# How much does a misplaced read reference cost when 3D NAND is written cold and read hot?

**Question.** I write a block of 3D NAND cold and read it hot. Between the two, the threshold voltages drift and the read reference does not follow them fully, so it ends up a small distance $x$ from the midpoint of two neighbouring levels. Take the levels as equally likely Gaussians of standard deviation $s$, with means $2d$ apart. I have seen the rise in error probability given as

$$\Delta P\simeq\frac{x^2\,d}{2s^3\sqrt{2\pi}}\,e^{-d^2/(2s^2)},$$

with no term linear in $x$. Can this be derived in two independent ways, and what does each derivation assume?

---

## Answer

The formula follows from counting the cells whose reading changes, and also from letting the reference jitter at random. Both routes share the set-up below.

### Set-up and conventions

Let $\Delta T=T_\text{read}-T_\text{write}>0$. In the model, heating lowers both level means by $\beta_c\Delta T$ and the chip lowers its reference by $\beta_r\Delta T$. If the reference sat at the midpoint at the write temperature, then at the read temperature it sits at

$$x=(\beta_c-\beta_r)\,\Delta T$$

relative to the new midpoint. A positive $x$ means that the reference is too high. Since both means move equally, their spacing $2d$ is unchanged. The width $s$ is the one at the read temperature, taken equal for both levels.

Measure the threshold voltage $v$ from the midpoint at the read temperature. The lower level L has mean $-d$ and the upper level H has mean $+d$, with $d>0$. A cell with $v<x$ is read as L, and a cell with $v>x$ is read as H. Write

$$g(v)=\frac{e^{-v^2/(2s^2)}}{s\sqrt{2\pi}},\qquad Q(y)=\frac{1}{\sqrt{2\pi}}\int_y^\infty e^{-u^2/2}\,du .$$

An L cell is misread when $v>x$, and an H cell when $v<x$. With equal priors the error probability per cell is therefore

$$P(x)=\tfrac12\,Q\!\left(\frac{d+x}{s}\right)+\tfrac12\,Q\!\left(\frac{d-x}{s}\right),$$

and the penalty is $\Delta P=P(x)-P(0)$.

### Route 1: count the cells whose reading changes

Take $x>0$ first. Moving the reference from $0$ to $x$ changes the reading of the cells with $0<v<x$ and of no others. These cells were read as H and are now read as L. The H cells among them become errors, and the L cells among them become correct. Hence

$$\Delta P=\tfrac12\int_0^x\big[g(t-d)-g(t+d)\big]\,dt .$$

For $x<0$ the roles of the levels are exchanged, and so is the direction of integration. The same formula then holds with its oriented integral.

Expanding the squares in the exponents gives

$$g(t\mp d)=g(d)\,e^{-t^2/(2s^2)}\,e^{\pm td/s^2},$$

so the difference of the two densities is a hyperbolic sine:

$$\Delta P=g(d)\int_0^x e^{-t^2/(2s^2)}\,\sinh\!\left(\frac{td}{s^2}\right)dt .$$

No approximation has been made up to here. The integrand vanishes at $t=0$, because the two densities are equal at the midpoint. That removes the linear term. The integrand is odd in $t$ and positive for $t>0$, so $\Delta P$ is even in $x$ and positive for every $x\neq0$. The midpoint is thus the best place for the reference.

Now expand the integrand for $|t|\ll s$ and $|t|d\ll s^2$:

$$e^{-t^2/(2s^2)}\sinh\!\left(\frac{td}{s^2}\right)=\frac{d}{s^2}\,t+\frac{d\,(d^2-3s^2)}{6s^6}\,t^3+O(t^5).$$

Integration from $0$ to $x$ gives

$$\Delta P=g(d)\,\frac{d\,x^2}{2s^2}\left[1+\frac{d^2-3s^2}{12s^4}\,x^2+O(x^4)\right].$$

Inserting $g(d)$ in the leading term yields

$$\boxed{\;\Delta P\simeq\frac{x^2\,d}{2s^3\sqrt{2\pi}}\,e^{-d^2/(2s^2)}\;}$$

### Route 2: let the reference jitter

This route finds the coefficient of $x^2$ without examining the strip between $0$ and $x$. It computes one average in two ways.

**Symmetry.** Reflect the voltage axis, $v\to-v$. This exchanges the two levels, which have equal priors and equal widths, and it moves the reference from $x$ to $-x$. The error probability is unchanged, so $P(x)=P(-x)$. The linear and cubic terms of its Taylor series vanish, and

$$P(x)=P(0)+A\,x^2+r(x),\qquad |r(x)|\le M x^4 .$$

The bound holds for all $x$ with a finite $M$, because the fourth derivative of $P$ is a sum of polynomials times Gaussians and is therefore bounded. The task is to find $A$.

**First evaluation of the average.** Replace the fixed offset by a random one, $X$, which is Gaussian with mean zero and variance $\tau^2$ and independent of the cell thresholds. Since $\langle X^2\rangle=\tau^2$ and $\langle X^4\rangle=3\tau^4$,

$$\langle P(X)\rangle=P(0)+A\,\tau^2+O(\tau^4).$$

**Second evaluation of the average.** Write the threshold of an L cell as $v=-d+sZ$, with $Z$ a standard Gaussian variable. The cell is misread when $v>X$, that is, when

$$sZ-X>d .$$

The left side is a difference of independent Gaussian variables, so it is Gaussian with mean zero and variance $s^2+\tau^2$. An H cell, $v=d+sZ$, is misread when $sZ-X<-d$, which has the same probability. Therefore

$$\langle P(X)\rangle=F(s^2+\tau^2),\qquad F(w)=Q\!\left(\frac{d}{\sqrt w}\right).$$

Jitter of the reference acts as extra variance of both levels.

**Comparison.** At $\tau=0$ both expressions give $P(0)=F(s^2)$. Subtracting this, dividing by $\tau^2$ and letting $\tau\to0$ gives

$$A=\lim_{\tau\to0}\frac{F(s^2+\tau^2)-F(s^2)}{\tau^2}=F'(s^2).$$

With $Q'(y)=-e^{-y^2/2}/\sqrt{2\pi}$ and $\frac{d}{dw}\big(d\,w^{-1/2}\big)=-\tfrac12\,d\,w^{-3/2}$, the chain rule gives

$$F'(w)=\frac{d}{2w^{3/2}\sqrt{2\pi}}\,e^{-d^2/(2w)} .$$

At $w=s^2$ this is

$$A=\frac{d}{2s^3\sqrt{2\pi}}\,e^{-d^2/(2s^2)},$$

and $\Delta P\simeq A x^2$ is the boxed result again.

The agreement extends to the next order. If $B$ is the coefficient of $x^4$ in $P$, the first evaluation contributes $3B\tau^4$ and the second contributes $\tfrac12F''(s^2)\tau^4$. Hence

$$B=\tfrac16F''(s^2)=A\,\frac{d^2-3s^2}{12s^4},$$

which is the correction found in Route 1.

Route 2 also gives a way to read the result. To order $x^2$, a fixed offset $x$ costs as much as raising the variance of both levels from $s^2$ to $s^2+x^2$.

### A cold-write, hot-read example

Consider a model block written at 253 K and read at 343 K. Its assumed parameters are $s=$ 120 mV, $d=$ 400 mV, $\beta_c=$ 0.6 mV/K and $\beta_r=$ 0.5 mV/K. With the reference centred, the error probability is $P(0)=Q(d/s)=$ 4.29 × 10⁻⁴.

The table compares the boxed formula with the full difference $P(x)-P(0)$. In the second row the reference does not track temperature at all, so $\beta_r=0$.

| Reference | $x$ (mV) | Boxed formula | Full difference | Full value above formula (%) |
|---|---|---|---|---|
| Tracks with $\beta_r$ | 9 | 1.45 × 10⁻⁵ | 1.45 × 10⁻⁵ | 0.380 |
| Fixed | 54 | 5.21 × 10⁻⁴ | 5.93 × 10⁻⁴ | 14.0 |

The full value lies above the formula in both rows, in line with the positive sign of $d^2-3s^2$ for these parameters. With the fixed reference, the penalty exceeds the centred error probability itself.

The truncation after $x^2$ is illustrated by plotting the boxed formula and the full difference, both divided by $P(0)$, against the offset $x$ for $s=$ 120 mV and $d=$ 400 mV. The curves nearly coincide at the tracking offset of 9 mV. They have visibly separated at the fixed-reference offset of 54 mV, where both lie above the line $\Delta P=P(0)$.

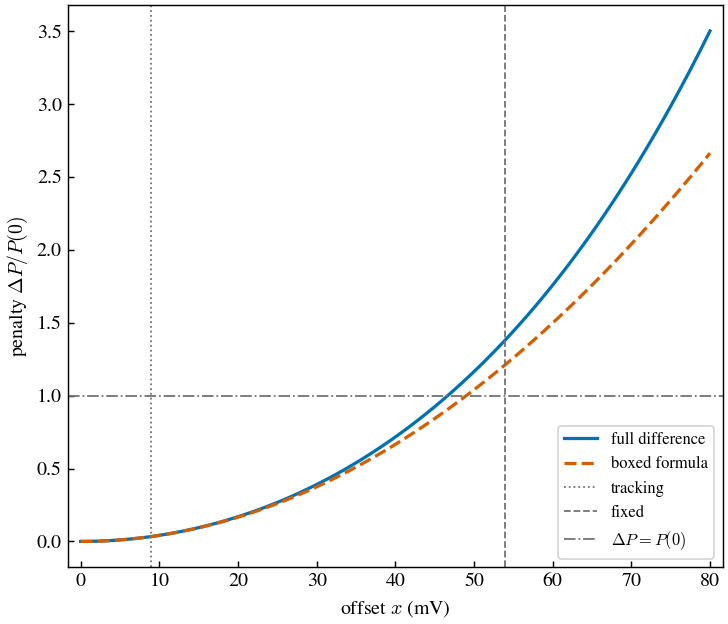

The formula can also be turned round. If the penalty may be at most a fraction $f$ of $P(0)$, the leading term allows

$$|x|\le\sqrt{\frac{f\,P(0)}{A}} .$$

For $f=$ 0.1 this is 15.5 mV. Dividing by $\beta_c-\beta_r$ gives a permitted temperature span of 155 K with tracking. Dividing by $\beta_c$ gives 25.8 K without it. At this limiting offset the full difference is 0.101 of $P(0)$.

### What each route assumes

**Both routes** use a single hard reference, two levels with equal priors and equal Gaussian widths, and an offset that is the same for all cells. The truncation after $x^2$ rests on $|x|\ll s$ and $|x|d\ll s^2$.

**Route 1** uses the distributions in the strip between $0$ and $x$ alone. For general densities $p_L$ and $p_H$ with equal priors, the same counting gives

$$\Delta P=\tfrac12\int_0^x\big[p_H(t)-p_L(t)\big]\,dt .$$

If the densities are differentiable and equal at the midpoint, the leading term is

$$\Delta P\simeq\frac{x^2}{4}\big[p_H'(0)-p_L'(0)\big].$$

The Gaussian shape therefore enters the leading term through the two slopes at the midpoint, and the tails beyond the strip do not matter. The counting also shows what unequal priors do. With priors $\pi_L$ and $\pi_H$ and the same two Gaussians,

$$\Delta P=(\pi_H-\pi_L)\,g(d)\,x+O(x^2),$$

so the missing linear term depends on the equal priors.

**Route 2** uses the Gaussian form of the whole distribution, because it needs the sum of threshold noise and jitter to be Gaussian again. It also needs the jitter to be independent of the thresholds and the fourth derivative of $P$ to be bounded. The jitter is a mathematical device, and the actual reference may be perfectly steady. Because $\langle X\rangle=0$, the average cannot reveal a linear term. Its absence comes from the mirror symmetry, which is a separate input to this route.